The Flory–Stockmayer percolation line of an associating fluid: seven margin notes

Premises

N molecules fill a volume V at temperature T, and N and V tend to infinity at fixed density ρ = N/V. Each molecule is a hard sphere of diameter σ and volume v = πσ³/6 that carries f ≥ 3 bonding sites. The packing fraction is η = ρv. A site takes at most one bond. Two sites that can bond attract through a potential φ ≤ 0, and their association strength is

Δ = ∫ g(r) ⟨exp(−φ/k_BT) − 1⟩ d³r.

Here g(r) is the pair distribution function of the hard spheres, and the brackets average over the orientations of both molecules. The working premise is Wertheim's first-order perturbation theory (TPT1): each bond multiplies the partition function of the unbonded fluid by Δ/V, whatever other bonds are present. A cluster is a set of molecules joined by such bonds.

Note 1. Beside “mass action fixes the bond probability”

Problem. Find the fraction p of bonded sites (a) when any site can bond to any other, and (b) when half the sites are donors, half are acceptors, and each bond joins a donor to an acceptor. Show that the sites are independent and that finite clusters have no loops.

Solution. There are M = fN sites, and B bonds give p = 2B/M. In case (a) the number of ways to form B pairs is M!/[(M − 2B)! B! 2^B]. Multiplying by (Δ/V)^B gives the weight Q_B of the states with B bonds, and

Q_(B+1)/Q_B = (M − 2B)(M − 2B − 1)Δ/[2(B + 1)V].

This ratio falls as B grows, so Q_B has a single peak, which dominates the sum as N → ∞. Setting the ratio to 1 gives fρΔ(1 − p)² = p.

In case (b) choose B of the M/2 donors and B of the M/2 acceptors, and match them in B! ways. The ratio becomes (M/2 − B)²Δ/[(B + 1)V], and the peak lies at (f/2)ρΔ(1 − p)² = p.

Let ν be the number of sites on another molecule to which a given site can bond: ν = f in case (a) and ν = f/2 in case (b). Both results then read

y ≡ νρΔ = p/(1 − p)².  (1)

The right side rises from 0 to infinity as p goes from 0 to 1, so there is one root in that interval:

p = 1 − 2/[1 + √(1 + 4y)].  (2)

All pairings with the same B have the same weight. As N → ∞, any fixed number of sites are therefore bonded independently, each with probability p. In case (b) donors and acceptors share this p because they are equal in number.

The partner of a bonded site is drawn at random from all eligible sites, so the chance that it lies in a given group of n molecules is of order n/N. This vanishes at fixed n. The cluster of a randomly chosen molecule, if finite, is thus a tree. The same estimate disposes of the double bonds and the bonds within one molecule that the counting admitted.

Note 2. Beside “the mean cluster size diverges”

Problem. Find the weight-average and number-average cluster sizes, and the value p_c at which the first diverges.

Solution. Pick a molecule at random. It has on average fp bonded neighbours. Each neighbour has spent one site on the bond by which it was reached and has f − 1 left, so it leads on to (f − 1)p new molecules on average. In a tree no molecule is reached twice, and the mean number of molecules j bonds away is fp[(f − 1)p]^(j−1).

Picking a molecule selects a cluster in proportion to its size, so the mean size found in this way is the weight average n_w. Adding the first molecule to the geometric series over j ≥ 1 gives

n_w = 1 + fp/[1 − (f − 1)p] = (1 + p)/[1 − (f − 1)p].  (3)

The series converges for p < p_c, where

p_c = 1/(f − 1).

For the number average, note that a tree has one bond fewer than it has molecules. The number of clusters is then N − B = N(1 − fp/2), and the number-average size below p_c is 1/(1 − fp/2). As p → p_c it tends to the finite value 2(f − 1)/(f − 2), while n_w diverges.

Note 3. Beside “take the smaller root”

Problem. Find the sol fraction S, the fraction of molecules in finite clusters, for 0 < p < 1. Show that an infinite cluster, the gel, appears when p exceeds p_c.

Solution. Let u be the probability that the branch behind a given site is finite. Either the site is free, or it is bonded to a molecule whose other f − 1 branches are all finite. A molecule belongs to the sol when all f of its branches are finite. Hence

u = h(u) ≡ 1 − p + p u^(f−1),  S = u^f.  (4)

Since u = 1 solves this equation for every p, a rule for choosing the root is needed. Let u_j be the probability that the branch contains no molecule j bonds away. Then u_1 = 1 − p = h(0) and u_(j+1) = h(u_j), and u is the limit of this sequence. Because h is increasing, the sequence rises from h(0) and cannot pass any root in [0, 1]. Its limit is the smallest root.

The function h is strictly convex for u > 0, with h(0) > 0, h(1) = 1 and h′(1) = (f − 1)p. For p ≤ p_c it lies above the diagonal throughout 0 ≤ u < 1, so u = 1 and S = 1. For p > p_c it lies below the diagonal just to the left of u = 1 and crosses it once at some u < 1. Then S < 1, so p_c is the gel point.

To find how the gel sets in, put u = 1 − δ. Equation (4) becomes

δ = (f − 1)pδ − (f − 1)(f − 2)pδ²/2 + O(δ³).

To first order in p − p_c the nonzero root is δ = 2(f − 1)(p − p_c)/(f − 2), and the gel fraction is

1 − S ≈ fδ = 2f(f − 1)(p − p_c)/(f − 2).

For f = 4, equation (4) factors as (u − 1)(pu² + pu + p − 1) = 0, which gives

u = [√(4/p − 3) − 1]/2 for p ≥ 1/3.  (5)

Note 4. Beside “the formula turns negative above the gel point”

Problem. Find the probability w_n that a molecule belongs to a cluster of n molecules, and the expression that replaces (3) above p_c.

Solution. Let H(z) be the series whose coefficient of z^n is the probability that a branch holds n molecules, and let W(z) = Σ w_n z^n. Each molecule contributes a factor z, and independent branches multiply, so

H = 1 − p + pzH^(f−1),  W = zH^f.

The sums run over finite sizes, so H(1) = u and W(1) = S.

Write H = 1 − p + t, so that t = pz(1 − p + t)^(f−1). By Lagrange's inversion theorem, w_n for n ≥ 2 is p^(n−1)/(n − 1) times the coefficient of t^(n−2) in f(1 − p + t)^((f−1)n). The binomial theorem gives

w_n = f [(f − 1)n]! p^(n−1) (1 − p)^((f−2)n+2) / ((n − 1)! [(f − 2)n + 2]!).  (6)

This also covers the monomers, w_1 = (1 − p)^f. The two exponents count the bonds and the free sites of the tree.

Differentiating the equation for H at z = 1 gives H′(1) = up*/[1 − (f − 1)p*], where p* = p u^(f−2). The weight-average size of the finite clusters is then

n_sol = W′(1)/W(1) = 1 + fH′(1)/u = (1 + p*)/[1 − (f − 1)p*].  (7)

Below p_c we have u = 1, and (7) reduces to (3). Above p_c the product (f − 1)p* equals h′(u) at the lower root, where h crosses the diagonal from above with slope less than 1. Thus n_sol is positive and finite on both sides of the gel point.

Note 5. Beside “the gel point becomes a line”

Problem. Express the threshold through ρΔ, and find the percolation temperature T_p(η) for square-well sites.

Solution. Insert p_c = 1/(f − 1) and 1 − p_c = (f − 2)/(f − 1) into (1):

νρΔ = y_c = (f − 1)/(f − 2)².  (8)

For identical sites this is fρΔ = (f − 1)/(f − 2)². For donors and acceptors in equal numbers the left side is (f/2)ρΔ, so the required ρΔ is twice as large.

Let φ = −ε in the bonding region and zero outside it. Let κ be the volume of that region, averaged over orientations. As a further premise, replace g(r) in this region by the Carnahan–Starling contact value g_σ. Then

Δ = κ g_σ [exp(ε/k_BT) − 1],  g_σ = (1 − η/2)/(1 − η)³.

Solving (8) for the temperature gives the percolation line:

k_BT_p = ε / ln[1 + y_c v/(νκηg_σ)].  (9)

For its slope define

L = d ln(ηg_σ)/d ln η = 1 − η/(2 − η) + 3η/(1 − η),

which is positive for 0 < η < 1. Along the line the product ηg_σ[exp(ε/k_BT) − 1] is constant. Its logarithmic derivative gives

d ln T_p/d ln η = L (k_BT_p/ε)[1 − exp(−ε/k_BT_p)].  (10)

The slope is positive. Since y grows on compression and on cooling, the gel lies on the dense, cold side of the line.

Note 6. Beside “percolation is a change of connectivity”

Problem. Add a mean-field attraction with free energy −k_BΘη per molecule, where Θ is a constant. Find the pressure P and decide whether it is singular on the percolation line.

Solution. The attraction multiplies every Q_B by the same factor, so it leaves p and the line (9) unchanged. The bonds contribute k_BT ∂ ln(ΣQ_B)/∂V to the pressure. Each carries the factor Δ/V, and at fixed N and T we have ∂ ln(Δ/V)/∂V = −L/V. With B = fNp/2 their contribution is −ρk_BT fpL/2. Adding the Carnahan–Starling pressure and the mean-field term gives

P/(ρk_BT) = (1 + η + η² − η³)/(1 − η)³ − Θη/T − fpL/2.  (11)

By (2), p is an analytic function of y for all y > 0, including y_c. The pressure and its derivatives therefore pass smoothly through the line on which n_w diverges.

Note 7. Beside “supercritical water at 700 K”

Problem. Model water by molecules of mass 18.015 amu with two donor and two acceptor sites. Take the assumed parameters σ = 3 Å, κ = 0.25 Å³, ε/k_B = 2500 K and Θ = 3500 K; all results below are those of this model. At 700 K, check that the isotherm has no liquid–vapour loop for 0 ≤ η ≤ 1/2. Then locate the percolation threshold and describe the clusters on both sides.

Solution. Here f = 4 and ν = 2, so p_c = 1/3 and y_c = 3/4, and the threshold is ρΔ = 3/8. The parameters give v = 14.1 Å³ and exp(ε/k_BT) − 1 = 34.6, so that y = 1.22 ηg_σ.

Insert (2) into (11) and minimise (∂P/∂ρ)_T numerically over the stated range. The minimum is 0.44 k_BT, at η = 0.13. It is positive, so the isotherm has no loop, as a supercritical state requires.

The threshold condition ηg_σ = 0.613 has the root η = 0.273. This is a number density of 19.3 nm⁻³ and a mass density of 578 kg/m³, where (11) gives P = 145 MPa. At this point a molecule takes part in 4/3 bonds on average, the monomer fraction is (2/3)⁴ = 0.198, and the number-average size is 3.

Letting all four sites bond to one another (ν = 4) with the same Δ(η, T) would lower the threshold to 389 kg/m³. For the donor–acceptor model the slope (10) is 0.536. Because ε and T enter (8) through their ratio, a rise of 1% in the assumed ε lowers the threshold density by 1.9% to first order.

The mass density sets the percolation temperature (9), plotted here at the assumed σ, κ and ε for donors and acceptors (ν = 2) and for four identical sites (ν = 4). Both lines rise with density, and the gel lies below and to the right of each. The horizontal isotherm at 700 K enters the gel at 389 kg/m³ for identical sites, but only at 578 kg/m³ for donors and acceptors.

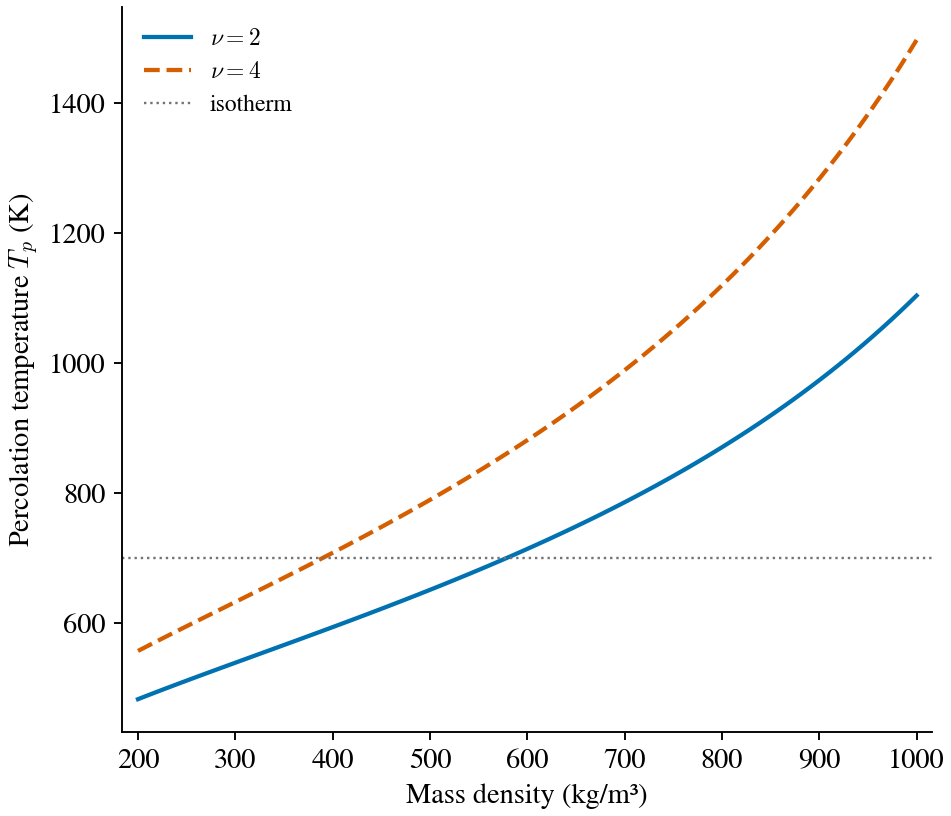

Equations (2), (4), (5) and (7) give the following states along the isotherm.

Mass density (kg/m³) | η | p | S | n_sol
200 | 0.0945 | 0.116 | 1 | 1.71
500 | 0.236 | 0.289 | 1 | 9.71
650 | 0.307 | 0.374 | 0.617 | 11.0
800 | 0.378 | 0.458 | 0.237 | 3.69

On compression at 700 K the finite clusters of the model grow until their weight-average size diverges at 578 kg/m³. Beyond that density the gel takes up molecules and the remaining clusters shrink. At 800 kg/m³ the gel holds 76% of the molecules.